\section*{Constitutional supercooling criterion for laser regrowth}

A melted layer regrows on the solid beneath it. The solid takes up less solute than the adjacent liquid contains, so solute collects ahead of the front and lowers the liquidus temperature there. Whether the liquid next to the front is constitutionally supercooled depends on two slopes: that of the liquidus temperature and that of the actual temperature. This guide derives both and compares them. At each \textbf{Predict} prompt, cover the lines below it and write down your own answer first.

\subsection*{1. Premises and conventions}

\textbf{Geometry.} The front is planar and moves into the liquid at constant speed $V>0$. Let $x$ be the laboratory coordinate along the growth direction, with the front at $x=Vt$. The distance from the front into the liquid is
\begin{equation}
z=x-Vt ,
\end{equation}
so the liquid occupies $z>0$ and the solid $z<0$.

\textbf{Solute.} $C$ is the atomic fraction of solute. Solid and liquid have the same number of atoms per volume, and the liquid does not flow. Solute moves in the liquid by diffusion with constant coefficient $D$, and it does not diffuse in the solid. Far from the front the liquid has composition $C_0>0$. For the composition problem the liquid is taken as unbounded in $z$.

\textbf{Partition.} If the liquid at the front has composition $C_i$, the solid forms with composition $kC_i$, where $0<k<1$. Here $k$ is the partition coefficient at the actual speed $V$. It may differ from its equilibrium value, which is how solute trapping enters.

\textbf{Liquidus.} The equilibrium liquidus is a straight line over the compositions that occur,
\begin{equation}
T_L(C)=T_m+mC,\qquad m<0 ,
\label{eq:liquidus}
\end{equation}
where $T_m$ is the melting temperature of the pure solvent.

\textbf{Heat.} In a stretch $0\le z\le H$ of the liquid, heat moves by conduction with constant thermal diffusivity $\kappa>D$, and there is no heat source. A source may act beyond $H$. The temperature gradient at the front, on the liquid side, is
\begin{equation}
G_L=\left.\frac{dT}{dz}\right|_{z=0^+},
\end{equation}
which is positive when the liquid gets hotter away from the solid.

\textbf{Steady growth.} In the frame of the front, composition and temperature do not change with time: $C=C(z)$ for $z>0$, and $T=T(z)$ for $0\le z\le H$.

\textbf{Supercooling.} The local supercooling is
\begin{equation}
S(z)=T_L\bigl(C(z)\bigr)-T(z).
\label{eq:S}
\end{equation}
A moving front may itself lie below the liquidus temperature, so $S(0)\ge 0$ is allowed. The liquid next to the front is called \emph{constitutionally supercooled} if $S(z)>S(0)$ for all sufficiently small $z>0$. When $S(0)=0$, this says that the liquid just ahead of the front is colder than its own liquidus temperature. When $S(0)>0$, the definition separates the supercooling added ahead of the front from that already present at the front.

\subsection*{2. The diffusion equation in the moving frame}

In the laboratory frame, solute conservation with Fick's law gives
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2}.
\end{equation}

\textbf{Predict.} The profile depends on $x$ and $t$ through $z=x-Vt$ alone. What does the left side become, and with which sign?

The chain rule gives $\partial C/\partial t=-V\,dC/dz$ and $\partial^2C/\partial x^2=d^2C/dz^2$. Hence
\begin{equation}
D\frac{d^2C}{dz^2}+V\frac{dC}{dz}=0 .
\label{eq:diff}
\end{equation}
This is a first-order linear equation for $dC/dz$, whose solutions are proportional to $e^{-Vz/D}$. One more integration gives
\begin{equation}
C(z)=a+b\,e^{-Vz/D}.
\label{eq:general}
\end{equation}
The exponential vanishes as $z\to\infty$, where $C\to C_0$. Therefore $a=C_0$. The constant $b$ is the excess of solute at the front, and the front itself must fix it.

\subsection*{3. Solute balance at the front}

\textbf{Predict.} An observer riding on the front sees liquid arrive and solid leave. Which two contributions make up the solute flux on the liquid side, and which one remains on the solid side?

Count fluxes as positive in the direction of increasing $z$ and divide them by the number of atoms per volume. In the moving frame all material drifts with velocity $-V$. The liquid side carries diffusion and drift, and the solid side carries drift alone:
\begin{equation}
j_{\mathrm{liquid}}=-D\left.\frac{dC}{dz}\right|_{0^+}-VC_i,
\qquad
j_{\mathrm{solid}}=-VkC_i .
\end{equation}
The front is a plane without volume and stores no solute, so the two fluxes are equal:
\begin{equation}
-D\left.\frac{dC}{dz}\right|_{0^+}=V(1-k)C_i .
\label{eq:balance}
\end{equation}
The right side is the solute rejected by the growing solid. The left side is the diffusion that carries it into the liquid.

Now insert the profile \eqref{eq:general} with $a=C_0$. Its slope at the front is $-Vb/D$, and its value there is $C_i=C_0+b$. Equation \eqref{eq:balance} becomes
\begin{equation}
Vb=V(1-k)(C_0+b).
\end{equation}
Divide by $V$ and collect the terms in $b$:
\begin{equation}
kb=(1-k)C_0
\quad\Longrightarrow\quad
b=\frac{1-k}{k}\,C_0 .
\end{equation}
The steady profile is therefore
\begin{equation}
C(z)=C_0\left[1+\frac{1-k}{k}\,e^{-Vz/D}\right].
\label{eq:profile}
\end{equation}

\textbf{Check yourself.} What are the compositions on the two sides of the front? Setting $z=0$ gives $C_i=C_0/k$ in the liquid, and the solid forms with $kC_i=C_0$. The solid thus takes up solute at the rate at which fresh liquid supplies it, as a steady profile requires.

The accumulated solute gives a second check. Per unit area, and divided by the number of atoms per volume, the excess in the liquid is
\begin{equation}
\int_0^\infty (C-C_0)\,dz=\frac{1-k}{k}\,\frac{C_0D}{V}.
\end{equation}
It is finite, and it equals the excess $b$ at the front times the decay length $D/V$.

\subsection*{4. The liquidus temperature ahead of the front}

\textbf{Predict.} The composition falls with $z$, and the liquidus slope $m$ is negative. Does the liquidus temperature rise or fall away from the solid?

It rises. Since $m=-|m|$, equations \eqref{eq:liquidus} and \eqref{eq:profile} give
\begin{equation}
T_L(z)=T_m-|m|C_0-A\,e^{-Vz/D},
\qquad
A=\frac{|m|C_0(1-k)}{k}.
\label{eq:TL}
\end{equation}
The temperature $A$ is the full rise of the liquidus temperature between the front and the distant liquid. Differentiation gives
\begin{equation}
\frac{dT_L}{dz}=G_c\,e^{-Vz/D},
\qquad
G_c=\frac{AV}{D}=\frac{|m|C_0(1-k)V}{kD}.
\label{eq:Gc}
\end{equation}
Thus $G_c$ is the slope of the liquidus temperature at the front. It is positive, because $k<1$ and all other factors are positive.

\subsection*{5. The actual temperature ahead of the front}

The heat equation without sources has the same form as the diffusion equation, with $\kappa$ in place of $D$. The same change of frame gives, for $0\le z\le H$,
\begin{equation}
\kappa\frac{d^2T}{dz^2}+V\frac{dT}{dz}=0 .
\end{equation}

\textbf{Predict.} Write down $dT/dz$ directly, using the definition of $G_L$.

The gradient decays exponentially from its value at the front:
\begin{equation}
\frac{dT}{dz}=G_L\,e^{-Vz/\kappa}.
\label{eq:Tslope}
\end{equation}
Because $\kappa>D$, this exponential decays more slowly than the one in \eqref{eq:Gc}. That ordering will decide the borderline case.

\subsection*{6. Comparing the two slopes}

Differentiate the definition \eqref{eq:S} and insert \eqref{eq:Gc} and \eqref{eq:Tslope}:
\begin{equation}
\frac{dS}{dz}=G_c\,e^{-Vz/D}-G_L\,e^{-Vz/\kappa}.
\label{eq:Sslope}
\end{equation}

\textbf{Predict.} What does this expression say at $z=0$, and what remains to be shown if the two gradients are equal?

\textbf{Case 1: $G_L<G_c$.} At the front $dS/dz=G_c-G_L>0$. The derivative is continuous, so it stays positive over some distance. Hence $S(z)>S(0)$ for small $z>0$, and the liquid next to the front is constitutionally supercooled.

\textbf{Case 2: $G_L\ge G_c$.} Replacing $G_L$ by the smaller or equal value $G_c$ can only raise the right side of \eqref{eq:Sslope}, so
\begin{equation}
\frac{dS}{dz}\le G_c\left(e^{-Vz/D}-e^{-Vz/\kappa}\right)<0
\qquad (0<z\le H).
\end{equation}
The last step uses $\kappa>D$. The supercooling falls from the front onward, so $S(z)<S(0)$ throughout the stretch. The liquid is not constitutionally supercooled. Equality $G_L=G_c$ belongs to this case: the slopes agree at the front, but the liquidus temperature flattens faster than the actual temperature.

The two cases cover all values of $G_L$. Dividing the condition $G_L\ge G_c$ by $V>0$ gives the criterion
\begin{equation}
\boxed{\;\frac{G_L}{V}\ \ge\ \frac{|m|\,C_0\,(1-k)}{k\,D}\;}
\label{eq:criterion}
\end{equation}
Under the stated premises, the liquid next to the front is free of constitutional supercooling if and only if \eqref{eq:criterion} holds.

\subsection*{7. Reading the result}

\textbf{Predict.} Suppose solute trapping raises $k$ while $V$, $C_0$, $m$ and $D$ stay fixed. Does the required gradient go up or down?

The factor containing $k$ has the derivative
\begin{equation}
\frac{d}{dk}\left(\frac{1-k}{k}\right)=-\frac{1}{k^2}<0 ,
\end{equation}
so the required gradient goes down. As $k\to1$ it tends to zero, because the solid then rejects no solute. If $k$ changes with speed, the right side of \eqref{eq:criterion} has to be evaluated with the value of $k$ at each speed.

The sign of $G_L$ matters as well. The right side of \eqref{eq:criterion} is positive. If the liquid is isothermal or gets colder away from the solid, then $G_L\le0$ and the criterion fails for every $C_0>0$.

\subsection*{8. How far the supercooling grows when the criterion fails}

Let $0<G_L<G_c$. The supercooling first rises with $z$.

\textbf{Predict.} Where does it stop rising?

Set \eqref{eq:Sslope} to zero, divide by the exponentials and take the logarithm:
\begin{equation}
z^*=\frac{\ln(G_c/G_L)}{V\left(1/D-1/\kappa\right)} .
\label{eq:zstar}
\end{equation}
The ratio of the first term in \eqref{eq:Sslope} to the second falls steadily with $z$, so $dS/dz$ is positive before $z^*$ and negative after it. If $z^*\le H$, the supercooling has its maximum over the stretch at $z^*$. Integrating \eqref{eq:Sslope} from the front to this point gives the supercooling added ahead of the front:
\begin{equation}
S(z^*)-S(0)=A\left(1-e^{-Vz^*/D}\right)
-\frac{G_L\kappa}{V}\left(1-e^{-Vz^*/\kappa}\right).
\label{eq:excess}
\end{equation}

\subsection*{9. Numerical illustration: germanium with gallium}

Consider a model germanium melt with 0.5 percent gallium by atoms, regrowing at 0.05 m/s. The following parameters are assumed, so the results belong to this model:

\begin{itemize}
\item partition coefficient at this speed: $k=$ 0.1;
\item liquidus slope: $m=$ −300 K per unit atomic fraction;
\item solute diffusion coefficient in the liquid: $D=$ 0.01 mm$^2$/s;
\item thermal diffusivity of the liquid: $\kappa=$ 20 mm$^2$/s;
\item temperature gradient in the liquid at the front: $G_L=$ 0.01 K/nm;
\item length of the source-free stretch: $H=$ 1000 nm.
\end{itemize}

\textbf{Predict.} Before reading the values, decide which quantities you need to test the criterion. They are $|m|$, $C_0$, $k$, $D$, $V$ and $G_L$. The diffusivity $\kappa$ enters the test through the premise $\kappa>D$, which the assumed values satisfy.

The liquid at the front contains $C_0/k=$ 5 percent gallium, and the excess decays over $D/V=$ 200 nm. The liquidus temperature rises by $A=$ 13.5 K from the front to the distant liquid. The right side of \eqref{eq:criterion} is 1350 K\,s/mm$^2$. Multiplied by $V$, it gives the required gradient
\begin{equation}
G_c=\text{0.0675 K/nm}.
\end{equation}
This exceeds the assumed gradient by a factor of 6.75. The criterion fails, and the liquid next to the front is constitutionally supercooled. By \eqref{eq:zstar} the supercooling peaks at $z^*=$ 382 nm, which lies within the stretch $H$. By \eqref{eq:excess} it is there 7.68 K larger than at the front.

The distance $z$ from the front is varied over the source-free stretch, and the curves show how far the liquidus temperature and the actual temperature rise above their own values at the front, with $G_L=$ 0.01 K/nm, $V=$ 0.05 m/s and the other parameters fixed at the values above. The liquidus temperature starts with the steeper slope and then flattens, while the actual temperature rises almost linearly. The gap between the curves is the added supercooling $S(z)-S(0)$, which is widest at $z^*$.

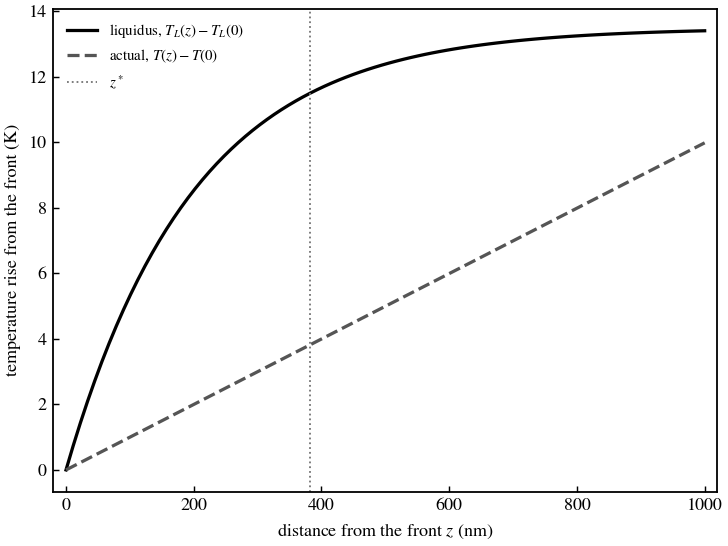

